**Growth on a vicinal (111) surface with chlorine-limited adatom diffusion**

**1. Model, conventions and result**

A vicinal (111) surface is a staircase of flat (111) terraces separated by straight, parallel steps. The model below describes group III adatoms on such a surface of a zinc-blende arsenide of the GaAs kind, grown from chlorides with a high chlorine coverage. Its conventions are as follows.

Geometry. Every step has height h, and every terrace has length L, measured along the terrace and perpendicular to the steps. The tilt f is the angle between the mean surface and the terraces. The mean surface drops by h over the length L, so

tan f = h/L, or L = h/tan f.

Supply and loss. Adatoms are deposited uniformly on the terraces at a rate F per unit terrace area and unit time. The flux F is held fixed when the tilt changes. An adatom on a terrace desorbs at the rate 1/τ, where τ is its lifetime against desorption. Adatoms are dilute: they neither hinder one another nor form nuclei on the terraces. The group V supply completes the crystal around each incorporated group III atom, and Ω is the crystal volume added per such atom.

Steps. Each step is a perfect sink from both sides. It incorporates every adatom that reaches it and emits none. The steps move so slowly that they may be taken as fixed during the life of an adatom.

Hops. The adatom sites of a terrace form a triangular lattice with nearest-neighbour distance s. An adatom attempts to hop to each of its six neighbours at the rate γ. An attempt fails if chlorine occupies the target site, which happens with probability q, where 0 ≤ q < 1. The chlorine occupation of the target is drawn afresh at each attempt, independently of earlier attempts. Chlorine changes neither F, nor τ, nor γ.

Growth rate. R is the rate at which the height increases along the terrace normal, averaged over the surface. Let J be the number of adatoms incorporated per unit step length and unit time. One atom adds the volume Ω, hence the terrace area Ω/h, so a step advances at the speed v = ΩJ/h. Steps pass a fixed point v/L times per unit time, and each passage raises the surface by h. Therefore

R = hv/L = ΩJ/L.

If every deposited adatom were incorporated, J would equal FL, and R would take its maximum value Rm = ΩF. In general,

R/Rm = J/(FL),   (1)

which is the fraction of the deposited adatoms that the steps capture.

The result to be derived is

R = Rm (2d/L) tanh(L/(2d)), L = h/tan f, d = d₀ √(1 − q),   (2)

where d is the diffusion length and d₀ is its value without chlorine. In terms of the hop parameters,

d₀² = (3/2) γ s² τ.   (3)

**2. First derivation: balance of the adatom density**

This route treats the adatoms as a continuous density n and finds its steady profile between two steps.

Step 1: from hops to diffusion. Let the vectors s₁ to s₆ lead from a site to its neighbours. An adatom at r + sₖ attempts to enter site r at the rate γ and succeeds with probability 1 − q. The reverse hop has the same rate. The density therefore obeys

∂n/∂t = F − n/τ + γ(1 − q) Σₖ [n(r + sₖ) − n(r)].

The density depends on the coordinate x perpendicular to the steps. If φ is the angle between s₁ and the x axis, the x components of the six vectors are s cos(φ + kπ/3), with k = 0 to 5. Let n vary slowly over the distance s, and expand the sum in powers of s. The neighbours come in opposite pairs, so terms of odd order cancel. The term of second order is

(s²/2) (d²n/dx²) Σₖ cos²(φ + kπ/3).

Writing cos² as half of one plus the cosine of the doubled angle gives

Σₖ cos²(φ + kπ/3) = 3 + (1/2) Σₖ cos(2φ + 2kπ/3) = 3,

because the last sum runs twice over three directions spaced by 120° and vanishes. To second order the hop term is thus D d²n/dx², with

D = (3/2) γ s² (1 − q).

The angle φ has dropped out, so D is the same for every direction of the steps in the (111) plane.

Step 2: the diffusion length. In the steady state ∂n/∂t = 0, and

D d²n/dx² − n/τ + F = 0.

Define d = √(Dτ). With the expression for D,

d² = (3/2) γ s² τ (1 − q) = d₀² (1 − q),

which is the third relation in (2). The fixed lifetime matters here: chlorine enters d² through D alone. Multiplication of the balance by τ gives

d² d²n/dx² − n + Fτ = 0.   (4)

Here the d² in front of the derivative is the square of the diffusion length.

Step 3: the profile. Put x = 0 at the middle of the terrace, with the steps at x = ±L/2. Perfect sinks impose n(±L/2) = 0. A constant solution of (4) is Fτ, and the homogeneous equation is solved by cosh(x/d) and sinh(x/d). The boundary conditions are even in x, so the coefficient of sinh(x/d) is zero. The condition at x = L/2 fixes the coefficient of cosh(x/d):

n(x) = Fτ [1 − cosh(x/d)/cosh(L/(2d))].   (5)

Step 4: the uptake by the steps. In the steady state, what is deposited on a terrace and does not desorb goes to its two bounding steps. Each step also bounds two terraces, so the uptake per step equals the uptake per terrace:

J = ∫ (F − n/τ) dx, taken from −L/2 to L/2.

With (5) the integrand is F cosh(x/d)/cosh(L/(2d)). The integral of cosh(x/d) over the terrace is 2d sinh(L/(2d)), so

J = 2dF tanh(L/(2d)).   (6)

The diffusion current gives the same value. At x = L/2 the slope of (5) is −(Fτ/d) tanh(L/(2d)). The current into that step is −D dn/dx = (DFτ/d) tanh(L/(2d)) = dF tanh(L/(2d)), and the two ends of the terrace together supply (6).

Step 5: the growth rate. Insertion of (6) into (1) yields

R/Rm = (2d/L) tanh(L/(2d)),

which together with L = h/tan f and d = d₀√(1 − q) is the result (2).

**3. Second derivation: the fate of a single adatom**

This route uses neither a density nor a diffusion equation. It follows one adatom from landing to its end, calculates the probability that it ends at a step, and averages over the landing sites. By (1) that average, called P, is R/Rm.

Step 1: reduction to rows. Let the steps run along a close-packed row of the triangular lattice. Neighbouring rows are a = (√3/2)s apart. Of the six neighbours of a site, two lie in its own row and two in each adjacent row. Hops within the row do not change the distance to the steps and can be left out. Attempts to enter a given adjacent row occur at the rate ν = 2γ. Since

νa²τ = 2γ (3/4) s² τ = (3/2) γ s² τ,

equation (3) reads d₀² = νa²τ.

Number the rows j = 0, 1, …, N, with L = Na. Rows 0 and N are the step rows, where an adatom is captured. An attempt to enter a step row is blocked by chlorine with the same probability q as any other.

Step 2: the sequence of events. While the adatom is on an interior row, its next relevant event is either an attempt to change rows, with total rate 2ν, or desorption, with rate 1/τ. The event is an attempt with probability

b = 2ν/(2ν + 1/τ) = 2ντ/(1 + 2ντ).

An attempt leaves the adatom in place with probability q. It moves the adatom by +1 or −1 row with probability (1 − q)/2 each. Whether an event is an attempt or a desorption is independent of the outcomes of the attempts.

Suppose first that desorption is switched off, and let K be the number of attempts the adatom then makes before it reaches a step row. With desorption restored, capture requires that K events in succession be attempts. The capture probability from row j is therefore the mean value

cⱼ = ⟨b^K⟩, for a start on row j.

Step 3: a conserved mean. Let Xₘ be the row after m attempts without desorption, and consider

Mₘ = b^m cosh[θ(Xₘ − N/2)],

with a constant θ > 0 still to be chosen. Put y = θ(Xₘ − N/2). Since

(1/2)[cosh(y + θ) + cosh(y − θ)] = cosh y cosh θ,

the mean of the next value, given the present row, is

⟨Mₘ₊₁⟩ = b [q + (1 − q) cosh θ] Mₘ.

Choose θ so that the factor is 1:

b [q + (1 − q) cosh θ] = 1.   (7)

Then M is a martingale: its mean does not change from one attempt to the next. Subtracting 1 from q + (1 − q) cosh θ = 1/b and using 1/b − 1 = 1/(2ντ) gives

(1 − q)(cosh θ − 1) = 1/(2ντ).

With cosh θ − 1 = 2 sinh²(θ/2) this becomes

sinh²(θ/2) = 1/[4ντ(1 − q)] = a²/[4d₀²(1 − q)].

The length that governs the walk is thus d = d₀√(1 − q), found here from the count of failed attempts, and

sinh(θ/2) = a/(2d).   (8)

Step 4: stopping at the step. Up to the moment of arrival, M lies between 0 and cosh(θN/2). Since q < 1, the adatom has from every interior row a nonzero probability of making enough successful hops in one direction to reach a step, so K is finite with probability one. The optional stopping theorem holds under these two conditions, and it states that the mean of M at arrival equals its initial value. At arrival the row is 0 or N, and in both cases the cosine factor is cosh(θN/2). Hence

⟨b^K⟩ cosh(θN/2) = cosh[θ(j − N/2)],

cⱼ = cosh[θ(j − N/2)]/cosh(θN/2).   (9)

Step 5: average over landing rows. Each terrace owns N rows, namely j = 0 to N − 1, where row 0 is a step row with c₀ = 1. Row N belongs to the next terrace. Deposition is uniform, so P = (1/N) Σ cⱼ over these rows. The two geometric series contained in the hyperbolic cosine are

Σ e^{θ(j − N/2)} = 2 sinh(θN/2)/(e^θ − 1),
Σ e^{−θ(j − N/2)} = 2 sinh(θN/2)/(1 − e^{−θ}).

Half of their sum is sinh(θN/2)(e^θ + 1)/(e^θ − 1) = sinh(θN/2) coth(θ/2). Therefore

P = (1/N) coth(θ/2) tanh(θN/2).   (10)

Step 6: diffusion length long compared with the row spacing. Set ε = a/d and u = L/(2d), so that N = 2u/ε. With (8), coth(θ/2) = (2/ε)√(1 + ε²/4) and θ/2 = arsinh(ε/2). Equation (10) becomes

P = (1/u) √(1 + ε²/4) tanh[(2u/ε) arsinh(ε/2)].   (11)

For ε → 0 at fixed u, the root tends to 1 and (2/ε) arsinh(ε/2) tends to 1. What remains is

P = (tanh u)/u = (2d/L) tanh(L/(2d)),

and R = P Rm is again the result (2).

The next order gives the size of the lattice correction. With √(1 + ε²/4) ≈ 1 + ε²/8 and (2/ε) arsinh(ε/2) ≈ 1 − ε²/24,

P ≈ [(tanh u)/u] {1 + ε²/8 − (ε²/24)[2u/sinh(2u)]}.   (12)

Since 2u/sinh(2u) lies between 0 and 1, the relative correction to this order is positive and lies between ε²/12 and ε²/8.

**4. Chlorine and the approach to saturation**

Write (2) as R/Rm = g(u), with g(u) = (tanh u)/u and

u = L/(2d) = h/[2d₀ √(1 − q) tan f].   (13)

The derivative is

dg/du = [2u − sinh(2u)]/(2u² cosh² u).

It is negative for u > 0, because sinh(2u) > 2u. At a given tilt, more chlorine makes u larger and R smaller. At a given chlorine coverage, more tilt makes u smaller and R larger.

Two limits follow.

Small tilt, L ≫ 2d. Here tanh u tends to 1, and R tends to 2Rm d₀√(1 − q) (tan f)/h. The rate is proportional to tan f, and chlorine lowers the slope by the factor √(1 − q).

Large tilt, L ≪ 2d. Here g(u) ≈ 1 − u²/3, so

1 − R/Rm ≈ L²/(12d²) = L²/[12d₀²(1 − q)].

The rate approaches Rm, and chlorine enlarges the remaining deficit by the factor 1/(1 − q).

To define the onset of saturation, choose a fraction r between 0 and 1, and let f_r be the tilt at which R = rRm. Since g falls steadily from 1 to 0, the equation g(u_r) = r has one root u_r, which depends on r and on nothing else. From (13),

tan f_r = h/[2d₀ u_r √(1 − q)].   (14)

Chlorine multiplies tan f_r by 1/√(1 − q), whatever fraction r is chosen. This is the delay of saturation to larger tilt.

**5. A worked model surface**

Take an assumed step height h = 0.33 nm, an assumed site distance s = 0.4 nm, an assumed chlorine-free diffusion length d₀ = 20 nm and an assumed blocked fraction q = 0.9. The numbers that follow belong to this model. The diffusion length with chlorine is d = 6.32 nm. Equation (2) gives:

- f = 0.5°: L = 37.8 nm; R/Rm = 0.780 without chlorine and 0.333 with chlorine.
- f = 1°: L = 18.9 nm; R/Rm = 0.932 without chlorine and 0.605 with chlorine.
- f = 2°: L = 9.45 nm; R/Rm = 0.982 without chlorine and 0.848 with chlorine.
- f = 4°: L = 4.72 nm; R/Rm = 0.995 without chlorine and 0.956 with chlorine.

For r = 0.9 the root is u_r = 0.584. By (14) the rate reaches this fraction of Rm at a tilt of 0.810° without chlorine and of 2.56° with chlorine. The tangents of the two angles differ by the factor 1/√(1 − q) = 3.16.

Step 5 of Section 2 gives the growth rate (2), plotted here as R/Rm against the tilt f without chlorine and with q = 0.9, for fixed h = 0.33 nm and d₀ = 20 nm. Both curves rise in proportion to tan f at small tilt and level off towards 1, but the curve with chlorine rises less steeply and reaches the fraction r = 0.9 only at 2.56° instead of 0.810°.

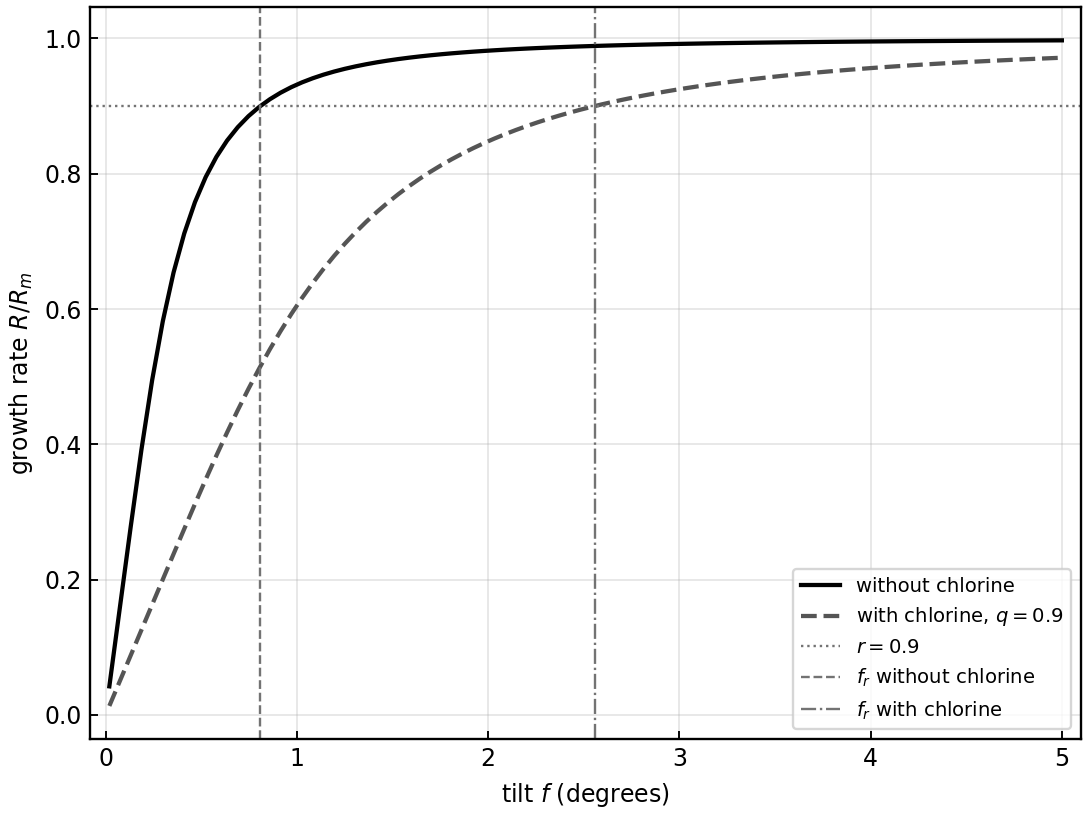

The lattice formula can be compared with the continuum one on a terrace of N = 50 rows. The row spacing is a = 0.346 nm, so L = 17.3 nm. With chlorine, (10) gives R/Rm = 0.64180, and (2) gives 0.64159. The relative difference is 0.033 percent.

**6. What each route assumes**

Both routes share the premises of Section 1: equal terraces, uniform deposition, dilute adatoms, a constant desorption rate, and steps that are fixed during an adatom's life and capture equally well from both sides. Both also take the chlorine occupation afresh at each attempt. This premise produces the factor 1 − q. If the chlorine pattern were frozen, a second attempt towards a site found blocked would fail with certainty instead of with probability q, and successive attempts would no longer be independent.

The density route further assumes a steady state and a density that varies slowly over the site distance s, so that the hop sum may be cut after the second derivative. In return, it holds for straight steps of any direction in the (111) plane, since D does not depend on φ. It also extends to steps that emit adatoms and hold the density beside them at a fixed value nₑ. The difference n − nₑ then vanishes at the steps and obeys (4) with F replaced by F − nₑ/τ. The form of (2) is kept, with Rm = Ω(F − nₑ/τ).

The single-adatom route assumes steps along a close-packed row and independent random events for each adatom. It needs no slowly varying density: (10) holds for any ratio a/d, and the condition a ≪ d enters at the last step, where (10) is reduced to (2). This difference matters when chlorine covers nearly all sites. As q → 1, d tends to 0 and (2) gives R → 0. In (10), θ grows without bound, both hyperbolic factors tend to 1, and R tends to Rm/N. That remainder comes from adatoms that land directly on the step row. The diffusion length has shrunk to one row spacing when 1 − q = a²/d₀², which is 3.0 × 10⁻⁴ in the model of Section 5. The reduction of (10) to (2) therefore requires an unblocked fraction 1 − q much larger than a²/d₀².